# Doppler profile of a thermal gas

An atom that emits at frequency $\nu_0$ in its own rest frame is received at a shifted frequency when it moves along the line of sight. In a gas at temperature $T$ the line-of-sight velocities have a Gaussian distribution, and the spectral line takes over that shape. This page derives the profile twice, lists the premises of each derivation, and applies the result to gallium vapour in an effusion cell and to the collimated beam that leaves it.

## Result and conventions

The atoms have mass $m$, and $k_B$ is Boltzmann's constant. The velocity component $v$ is counted positive along the propagation direction of the light. The profile $\varphi(\nu)$ has unit area on the frequency axis: $\int\varphi\,d\nu=1$. With

$$u=\sqrt{\frac{2k_BT}{m}},\qquad w=\frac{\nu_0u}{c},$$

the profile is

$$\varphi(\nu)=\frac{1}{\sqrt{\pi}\,w}\exp\!\left[-\frac{(\nu-\nu_0)^2}{w^2}\right].\tag{1}$$

Here $w$ is the half-width at $1/e$ of the peak. The full width at half maximum (FWHM) $\Delta\nu$ follows from $\exp[-(\Delta\nu/2)^2/w^2]=1/2$:

$$\Delta\nu=2\sqrt{\ln2}\;w=\nu_0\sqrt{\frac{8k_BT\ln2}{mc^2}}.\tag{2}$$

The peak height is $1/(\sqrt\pi\,w)$. Substituting $w=\Delta\nu/(2\sqrt{\ln2})$ gives

$$\varphi(\nu_0)=\sqrt{\frac{4\ln2}{\pi}}\;\frac{1}{\Delta\nu}.\tag{3}$$

If the gas also carries Gaussian turbulence with line-of-sight distribution $\exp(-v_t^2/\xi^2)/(\sqrt\pi\,\xi)$, then $u$ is replaced by

$$b=\sqrt{u^2+\xi^2}.\tag{4}$$

Since each FWHM is proportional to its velocity parameter, the thermal and turbulent FWHMs add in quadrature as well.

Both $u$ and $\xi$ are $1/e$ half-widths in velocity. The root-mean-square value of one velocity component is smaller by $\sqrt2$, as equation (9) below shows. A turbulence quoted as an rms velocity $\sigma_t$ therefore enters equation (4) as $\xi=\sqrt2\,\sigma_t$.

## Route A: count atoms by velocity

**Step 1: one velocity component.** The Maxwell distribution of the velocity vector is

$$f(v,v_y,v_z)=\frac{1}{(\pi u^2)^{3/2}}\exp\!\left[-\frac{v^2+v_y^2+v_z^2}{u^2}\right].$$

The Doppler shift depends on $v$, so the other two components are integrated out. Each integral gives $\sqrt\pi\,u$, and what remains is

$$P(v)=\frac{1}{\sqrt\pi\,u}\,e^{-v^2/u^2}.\tag{5}$$

**Step 2: from velocity to frequency.** To first order in $v/c$, an atom with velocity $v$ emits or absorbs at the laboratory frequency

$$\nu=\nu_0\left(1+\frac vc\right).\tag{6}$$

The same sign holds for both processes because $v$ is measured along the propagation direction. An absorbing atom that runs away from the source sees the light shifted down, so the laboratory frequency must be higher than $\nu_0$. An emitting atom that runs towards the detector is received at a higher frequency.

**Step 3: conserve the count.** Atoms with velocities in $dv$ contribute to the frequency interval $d\nu=(\nu_0/c)\,dv$. If every atom has the same weight, $\varphi(\nu)\,d\nu=P(v)\,dv$, and therefore

$$\varphi(\nu)=\frac{c}{\nu_0}\,P\!\left(\frac{c(\nu-\nu_0)}{\nu_0}\right).\tag{7}$$

Inserting equation (5) gives the exponent $-c^2(\nu-\nu_0)^2/(\nu_0^2u^2)=-(\nu-\nu_0)^2/w^2$ and the prefactor $c/(\sqrt\pi\,\nu_0u)=1/(\sqrt\pi\,w)$. This is equation (1).

**Step 4: turbulence.** Let the total velocity be $v=s+v_t$, with thermal part $s$ and an independent turbulent part $v_t$. Its distribution is the convolution

$$P_b(v)=\frac{1}{\pi u\xi}\int_{-\infty}^{\infty}\exp\!\left[-\frac{s^2}{u^2}-\frac{(v-s)^2}{\xi^2}\right]ds.$$

Completing the square in $s$ gives

$$\frac{s^2}{u^2}+\frac{(v-s)^2}{\xi^2}=\frac{u^2+\xi^2}{u^2\xi^2}\left(s-\frac{u^2v}{u^2+\xi^2}\right)^2+\frac{v^2}{u^2+\xi^2}.$$

The remaining integral over $s$ equals $\sqrt\pi\,u\xi/\sqrt{u^2+\xi^2}$. Hence

$$P_b(v)=\frac{1}{\sqrt\pi\,b}\,e^{-v^2/b^2},\qquad b^2=u^2+\xi^2,$$

which proves equation (4). Equation (7) then turns this distribution into a line with $1/e$ half-width $\nu_0b/c$.

## Route B: follow the phase of the emitted field

This route sorts no atoms by frequency. It asks how quickly the motion of the emitters makes the total field lose its phase memory, and obtains the spectrum from that decay.

**Step 1: field of one atom.** Atom $j$ moves as $x_j(t')=x_{0j}+v_jt'$ towards a detector at $X$. Light emitted at $t'$ arrives at

$$t=t'+\frac{X-x_{0j}-v_jt'}{c},\qquad\text{so}\qquad t'=\frac{t-(X-x_{0j})/c}{1-v_j/c}.$$

The dipole phase $2\pi\nu_0t'$ thus advances in detector time at the rate $2\pi\nu_0/(1-v_j/c)$. To first order in $v_j/c$, and with all constant terms collected in a phase $\alpha_j$,

$$E_j(t)=E_0\exp\!\left[-2\pi i\nu_0\left(1+\frac{v_j}{c}\right)t+i\alpha_j\right].$$

**Step 2: correlation of the total field.** Let the phases $\alpha_j$ be independent of each other and of the velocities, and uniform over a full turn. In the average of $E(t+\tau)E^*(t)$ the cross terms carry $\langle e^{i(\alpha_j-\alpha_l)}\rangle=0$ and vanish. The normalised correlation is

$$G(\tau)=e^{-2\pi i\nu_0\tau}\,C(\tau),\qquad C(\tau)=\langle e^{-iqv\tau}\rangle,\qquad q=\frac{2\pi\nu_0}{c}.\tag{8}$$

**Step 3: thermal average without a velocity integral.** In the classical canonical ensemble, $v$ has the weight $e^{-mv^2/(2k_BT)}=e^{-v^2/u^2}$. For any smooth bounded function $g(v)$, or any polynomial, the integral of $\frac{d}{dv}\left[g\,e^{-v^2/u^2}\right]$ over all $v$ is zero. Carrying out the derivative gives

$$\langle v\,g(v)\rangle=\frac{u^2}{2}\,\langle g'(v)\rangle\tag{9}$$

whenever $g'$ also has a finite average. The choice $g=v$ gives $\langle v^2\rangle=u^2/2$, the rms relation quoted above. The choice $g=e^{-iqv\tau}$ has $g'=-iq\tau g$ and leads to

$$\frac{dC}{d\tau}=-iq\,\langle v\,e^{-iqv\tau}\rangle=-\frac{q^2u^2}{2}\,\tau\,C.$$

With $C(0)=1$ the solution is

$$C(\tau)=e^{-q^2u^2\tau^2/4}=e^{-\pi^2w^2\tau^2},\tag{10}$$

where $qu=2\pi w$ was used.

**Step 4: from correlation to spectrum.** By the Wiener–Khinchin theorem for a stationary field, the normalised spectrum is the Fourier transform of $G$. With $\delta=\nu-\nu_0$,

$$\varphi(\delta)=\int_{-\infty}^{\infty}C(\tau)\,e^{2\pi i\delta\tau}\,d\tau.$$

Differentiate with respect to $\delta$, replace $\tau C$ by $-C'/(2\pi^2w^2)$, and integrate by parts:

$$\frac{d\varphi}{d\delta}=-\frac{i}{\pi w^2}\int_{-\infty}^{\infty}C'(\tau)\,e^{2\pi i\delta\tau}\,d\tau=-\frac{2\delta}{w^2}\,\varphi.$$

So $\varphi(\delta)=\varphi(0)\,e^{-\delta^2/w^2}$. The peak height is the area under the correlation function:

$$\varphi(0)=\int_{-\infty}^{\infty}e^{-\pi^2w^2\tau^2}\,d\tau=\frac{1}{\sqrt\pi\,w}.$$

This is equation (1) again.

**Step 5: turbulence.** For independent thermal and turbulent velocities, the average in equation (8) splits into a product. The turbulent factor obeys equation (9) with $\xi$ in place of $u$, so

$$C(\tau)=e^{-q^2u^2\tau^2/4}\,e^{-q^2\xi^2\tau^2/4}=e^{-q^2(u^2+\xi^2)\tau^2/4}.$$

The squares add in the exponent, which is equation (4).

## What each route assumes

**Premises of both routes**

- The velocities follow classical equilibrium statistics at one temperature, and the gas has no mean drift along the line of sight.
- The Doppler shift is taken to first order in $v/c$.
- The atom at rest has a sharp line at $\nu_0$: natural width and collisional broadening are set to zero.
- Every atom contributes with the same strength, whatever its velocity. For emission, this includes the absence of reabsorption on the way out.
- Turbulence is Gaussian, has zero mean, and is independent of the thermal motion.

**Route A in addition**

- The contributions of different atoms add as intensities or as absorption coefficients.
- Each atom has a definite velocity, and hence a definite frequency, during the observation.

Equation (7) does not use the Gaussian form of $P$. It turns any line-of-sight distribution into a profile under the same optical premises, and the beam below is treated that way.

**Route B in addition**

- The phases of the emitters are random and mutually independent. Route A's addition of intensities is thereby derived for the emitted field.
- The field is stationary, so that the Wiener–Khinchin theorem applies.
- Each atom flies in a straight line at constant velocity during the correlation time.

The last premise can be given a scale. Equation (10) has the form $e^{-\tau^2/\tau_D^2}$ with $\tau_D=1/(\pi w)$. In that time an atom of speed $u$ covers $u\tau_D=\lambda_0/\pi$, where $\lambda_0=c/\nu_0$. The distance contains neither temperature nor mass. If the correlation is cut off at $|\tau|=3\tau_D$, the profile changes at any frequency by at most the fraction $\operatorname{erfc}(3)$ = 2.2 × 10⁻⁵ of the peak height, because the omitted integrand is bounded in modulus by $C(\tau)$.

Route B also shows how a further broadening enters. If an independent process multiplies the correlation by $e^{-\pi\Gamma|\tau|}$, the transform of that factor alone is a Lorentzian of FWHM $\Gamma$. A product in time is a convolution in frequency, so the line becomes the convolution of equation (1) with this Lorentzian, a Voigt profile.

## Worked example: gallium vapour and a collimated beam

Take a model effusion cell for epitaxy at 1200 K, filled with gallium atoms of mass 69 amu. The model line has an assumed vacuum wavelength of 400 nm, and its width at rest is zero. The numbers below belong to this model line.

### The vapour inside the cell

The velocity parameter is $u$ = 538 m/s. Equation (2) gives an FWHM of 2.24 GHz, and the correlation time $\tau_D$ is 0.237 ns. During $\tau_D$ an atom of speed $u$ moves 127 nm.

### The beam outside the cell

The atoms leave through a point-like orifice and pass a square aperture. The collimation ratio is 1:100, defined here as half the side of the aperture divided by its distance from the orifice. Call this ratio $\varepsilon$. With the beam axis along $z$, the aperture passes atoms with

$$|v_x|\le\varepsilon v_z,\qquad |v_y|\le\varepsilon v_z .$$

The probe light travels along $x$, perpendicular to the axis, and illuminates a thin slab of the beam uniformly over its whole cross-section. The atoms do not collide after leaving the cell, and the probe is weak enough to leave their velocities and populations unchanged.

**Which atoms are counted?** The rate at which atoms leave the orifice is proportional to $v_zf$, since fast atoms reach it more often. The time an atom spends in the slab is proportional to $1/v_z$. The two factors cancel, so the atoms in the slab carry the original Maxwell weight $f$, restricted to the accepted directions.

**Integrate over $v_y$.** From $1-v_y^2/u^2\le e^{-v_y^2/u^2}\le1$, the integral over the accepted $v_y$ lies between $2\varepsilon v_z[1-\varepsilon^2v_z^2/(3u^2)]$ and $2\varepsilon v_z$. To leading order in $\varepsilon$ it is $2\varepsilon v_z$.

**Integrate over $v_z$.** An atom with transverse velocity $v_x$ passes if $v_z\ge|v_x|/\varepsilon$. Therefore

$$P_{\rm beam}(v_x)\propto e^{-v_x^2/u^2}\int_{|v_x|/\varepsilon}^{\infty}2\varepsilon v_z\,e^{-v_z^2/u^2}\,dv_z=\varepsilon u^2\exp\!\left[-\frac{v_x^2}{u^2}\left(1+\frac{1}{\varepsilon^2}\right)\right].$$

This is a Gaussian with the reduced velocity parameter

$$u_{\rm beam}=\frac{\varepsilon u}{\sqrt{1+\varepsilon^2}}.\tag{11}$$

Equation (7) carries it over to the line. Equations (1) and (3) keep their form, with $w$ and $\Delta\nu$ reduced by the same factor as $u$.

The beam line falls to half its peak at a detuning of 0.0112 GHz, the vapour line only at 1.12 GHz. The plot shows the high-frequency side of both profiles, each divided by its own peak height, for gallium at 1200 K, a wavelength of 400 nm and a collimation ratio of 1:100. On the logarithmic detuning axis the two curves have the same shape and are only shifted against each other.

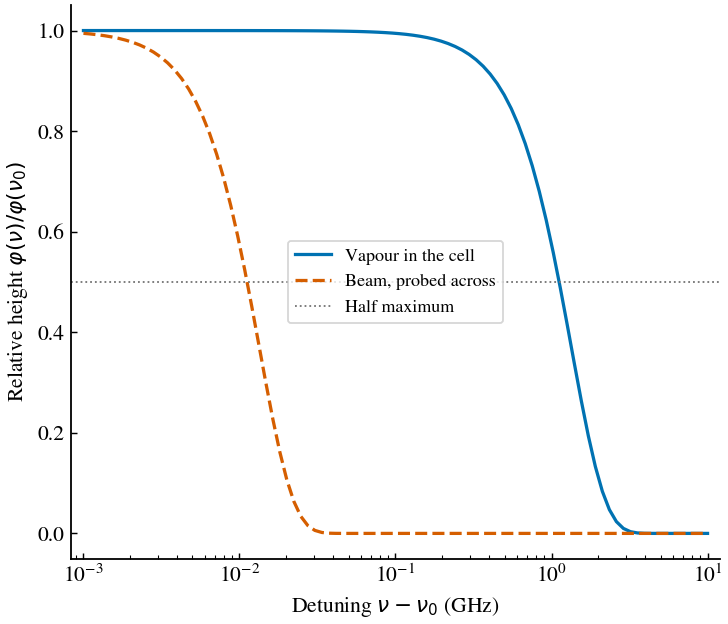

| Quantity | Vapour in the cell | Beam, probed across |
|---|---:|---:|
| Velocity parameter (m/s) | 538 | 5.38 |
| $1/e$ half-width (GHz) | 1.34 | 0.0134 |
| FWHM (GHz) | 2.24 | 0.0224 |
| Peak height (1/GHz) | 0.420 | 42.0 |

As a check on the leading-order step, the full integral over $v_y$ can be kept and evaluated numerically. At a detuning of half the beam FWHM from the table, the profile then has the relative height 0.5000, against $1/2$ for the Gaussian.

**Do not read the beam width as the cell temperature.** Putting the beam's FWHM into equation (2) and solving for $T$ gives

$$T_{\rm app}=\frac{\varepsilon^2}{1+\varepsilon^2}\,T,$$

or 0.120 K in this example. The aperture has selected directions; it has not cooled the atoms. Their speeds along the beam still come from the cell at 1200 K.

## Separating temperature from turbulence

One Gaussian width gives $b$, which contains both $u$ and $\xi$. Two species with different masses separate them if they share the same temperature and the same turbulence. For species 1 and 2, equation (4) reads

$$b_1^2=\frac{2k_BT}{m_1}+\xi^2,\qquad b_2^2=\frac{2k_BT}{m_2}+\xi^2.$$

Subtraction removes $\xi$:

$$T=\frac{b_1^2-b_2^2}{2k_B\,(1/m_1-1/m_2)}.\tag{12}$$

**Exercise.** In a model process plasma, lines of aluminium (27 amu) and gallium (69 amu) give $b_1$ = 900 m/s and $b_2$ = 600 m/s. Find $T$ and $\xi$.

**Solution.** Equation (12) gives $T$ = 1200 K. The gallium equation then gives $\xi$ = 266 m/s, an rms turbulent velocity of 188 m/s. For a gallium line at the assumed wavelength of 400 nm, the thermal FWHM is 2.24 GHz and the turbulent FWHM is 1.11 GHz. Their quadrature sum is 2.50 GHz, which equals $2\sqrt{\ln2}\,b_2/\lambda_0$.